Fixed positive charge in a transistor's semiconductor film makes the gate voltage needed for a given number of mobile electrons more negative. We calculated this shift for a 50 nm film on 100 nm of silicon dioxide, with the gate beyond the oxide, by solving for the electric potential across the layers. The shift depends on three things: how much charge there is, how deep it lies, and where the electrons are when the voltage is read.

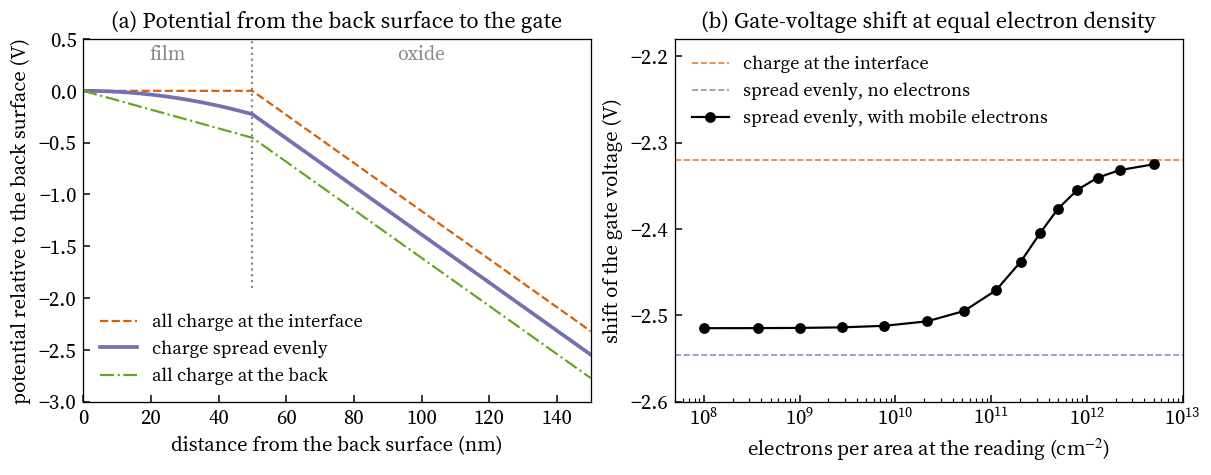

**Figure 1. One amount of fixed charge, different gate-voltage shifts.** **(a)** Calculated potential across the film and oxide without mobile electrons, for the same positive charge per area placed in three ways. The dotted line marks the film–oxide interface. The height at the right-hand edge is the gate voltage relative to the back surface. **(b)** Gate voltage of the charged film minus that of an uncharged film holding equally many electrons per area (black), for evenly spread charge at 300 K. Dashed lines repeat the gate values of the orange and blue curves in (a). The amount of charge is a chosen value; electrons are treated classically, and electron states in the band gap are left out.

The oxide part of Fig. 1a gives the amount of charge. The three lines are parallel there because the oxide field depends only on the total charge behind it. The orange line falls by about 2.3 V over 100 nm, a field of $2.3\times10^{7}$ V/m. Multiplying by the oxide permittivity, $3.45\times10^{-11}$ F/m, gives $7.9\times10^{-4}$ C/m², or about $5\times10^{11}$ elementary charges per cm². The film part adds depth. Field lines run from each charge to the gate, so a charge farther back creates a potential drop over a longer path. Charge at the interface leaves the film flat, while charge at the back tilts all of it. Evenly spread charge lies on average halfway through the film, and at the dotted line its curve accordingly passes midway between the other two. Its bend shows the field building up as more charge is left behind.

Figure 1b adds the electrons. When they are few, they gather where the potential is highest, which on the blue curve is the back surface. The gate must then act across both oxide and film, and the shift lies near the lower dashed line. The remaining gap of about 0.03 V measures how tightly the electrons are crowded. In the uncharged film they spread over the full thickness; to hold the same number in a thinner layer, the charged film needs a higher potential at its back. At 300 K, each 0.026 V raises the electron density by a factor $e$, so the gap corresponds to $e^{0.03/0.026}\approx3.2$, and the electrons occupy an effective layer of roughly $50/3.2\approx16$ nm.

As electrons are added, they neutralize the film from the back towards the oxide. The charge count from Fig. 1a tells us where this process ends: at $5\times10^{11}$ cm⁻² the electrons balance the fixed charge. Found on the horizontal axis of Fig. 1b, this density lies where the black curve has completed most of its climb. Beyond it, the gate draws the surplus electrons to the interface. The potential drop across the film then hardly matters, and the curve approaches the upper dashed line. Within this model, a reading at high electron density therefore gives the amount of fixed charge, and the change towards low density reveals its depth. Had all the charge been at the interface, the black curve would have followed the upper dashed line at every density. In a real film, electron states in the gap can alter the low-density reading by a comparable amount, so they must be known before the climb is used to locate the charge.